Which phase nucleates first: a one-coordinate model

System and conventions
- Model amorphous film of composition Hf0.5Zr0.5O2. Two crystal phases compete: m (monoclinic), taken as stable, and t (tetragonal), taken as metastable.
- g > 0: free energy of the amorphous film minus that of phase m, per volume. This is the driving force to m.
- Phase t lies D > 0 above m per volume. Its driving force is g − D.
- σ_m, σ_t: interface energies of the crystals with the amorphous film, independent of size and of g.
- Each nucleus is a cube inside the film, with all six faces alike. Strain energy is set to zero. One coordinate per phase remains: the edge a.

Barrier of one cube
Work of forming a cube with interface energy σ and driving force γ:
  G(a) = 6σa² − γa³.
For γ > 0:
  dG/da = 12σa − 3γa² = 0 → a* = 4σ/γ,
  d²G/da² at a* = −12σ < 0, so a* is a maximum.
Barrier:
  G* = G(a*) = 32σ³/γ².
For γ ≤ 0, dG/da > 0 at every a > 0: no size exists beyond which the cube grows downhill.

Comparison of the two phases
Take g > D, so that both phases have a finite barrier:
  G*_m = 32σ_m³/g²,
  G*_t = 32σ_t³/(g − D)².
Define r = (σ_t/σ_m)^(3/2). Then
  G*_t/G*_m = r²/(1 − D/g)².
Both r and 1 − D/g are positive, so
  G*_t < G*_m ⇔ r < 1 − D/g.
- If r < 1, this gives
  g > g_c = D/(1 − r).
- If r ≥ 1, the condition fails at every g, since 1 − D/g < 1.
- For r < 1, g_c > D, so the threshold lies inside the range where t has a driving force.
- For g ≤ D, t has no growing nucleus while m has a finite barrier. Phase m is then favoured.

Sizes at the threshold
At g = g_c, 1 − D/g = r. Hence
  a*_t/a*_m = (σ_t/σ_m)/r = r^(−1/3) > 1.
Equal barriers therefore belong to unequal cubes: the critical t cube is the larger one.

From barrier to "first"
Let both phases nucleate independently in the same volume V, at constant rates per volume
  J_i = J₀ exp(−G*_i/(k_B T)),
with the same prefactor J₀. The first nucleus is t with probability
  P_t = ∫₀^∞ J_t V exp[−(J_t + J_m)Vτ] dτ = J_t/(J_t + J_m).
So P_t > 1/2 exactly when G*_t < G*_m. Above g_c, t is the more probable first phase; m can still come first.

Numbers
Assumed parameters: σ_m = 0.2 J/m², σ_t = 0.128 J/m², D = 4 × 10⁸ J/m³. Temperature: T = 800 K. The driving force g is varied with these four held fixed.
  σ_t/σ_m = 0.640
  r = 0.512
  g_c = 8.20 × 10⁸ J/m³ = 2.05 D

At g = g_c:
  G*_m = 2.38 eV, G*_t = 2.38 eV
  a*_m = 0.976 nm, a*_t = 1.22 nm

Below the threshold, g = 7 × 10⁸ J/m³:
  G*_m = 3.26 eV, G*_t = 4.65 eV
  J_t/J_m = 1.67 × 10⁻⁹
  Phase m has the lower barrier.

Above the threshold, g = 1.2 × 10⁹ J/m³:
  G*_m = 1.11 eV, G*_t = 0.654 eV
  J_t/J_m = 737, P_t = 0.9986
  Phase t has the lower barrier, although m remains the stable phase.

These values belong to the model with its assumed parameters.

The barriers G*_m and G*_t are plotted against the driving force g, with σ_m = 0.2 J/m², σ_t = 0.128 J/m² and D = 4 × 10⁸ J/m³ held fixed. Both fall as g grows, G*_t more steeply, and they cross at g_c = 8.20 × 10⁸ J/m³: phase m has the lower barrier to the left of the crossing, phase t to the right.

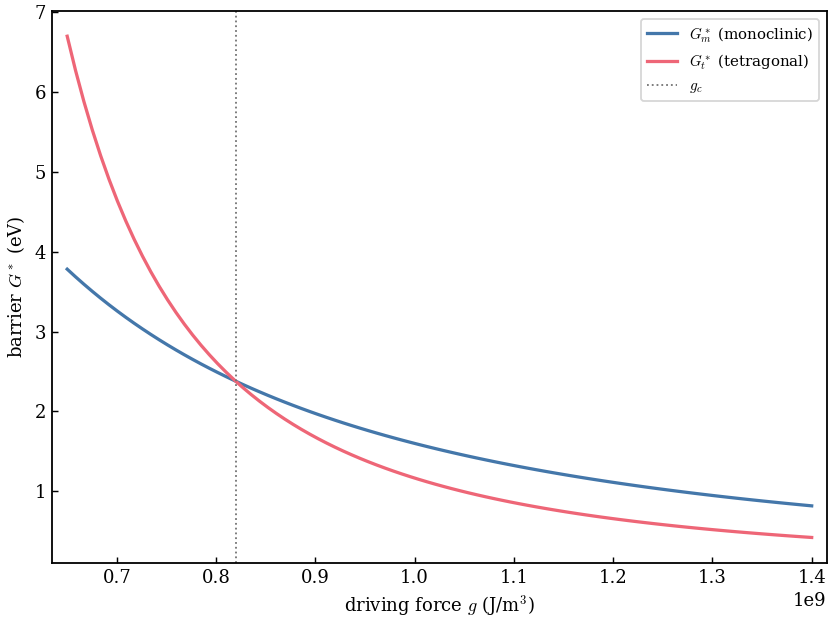

Comparison with the general statement
Let a nucleus of fixed shape and size L have effective interface area AL² and volume BL³:
  G(L) = AσL² − BγL³,
  L* = 2Aσ/(3Bγ),
  G* = Kσ³/γ², K = 4A³/(27B²).
- Cube: A = 6, B = 1, K = 32.
- Sphere: A = 4π, B = 4π/3, K = 16π/3.
- Spherical cap on a flat substrate, contact angle θ, with Young's equation for the base: A = 4πf, B = 4πf/3, K = 16πf/3, where the wetting factor is f = (2 − 3cos θ + cos³θ)/4 and 0 < θ ≤ π.

With K_t = K_m, K cancels from G*_t/G*_m. Spheres, and caps with equal wetting factors, thus have the same threshold as the cubes:
  g_c = D/(1 − r).
The cube model reproduces the general threshold without approximation; the shape changes the barrier heights.

With K_t ≠ K_m, the same algebra holds after replacing r by
  ρ = r √(K_t/K_m).
The threshold becomes D/(1 − ρ) if ρ < 1, and there is none if ρ ≥ 1. Equal wetting factors are therefore a premise of the simple formula, as are equal prefactors for reading it as a statement about rates.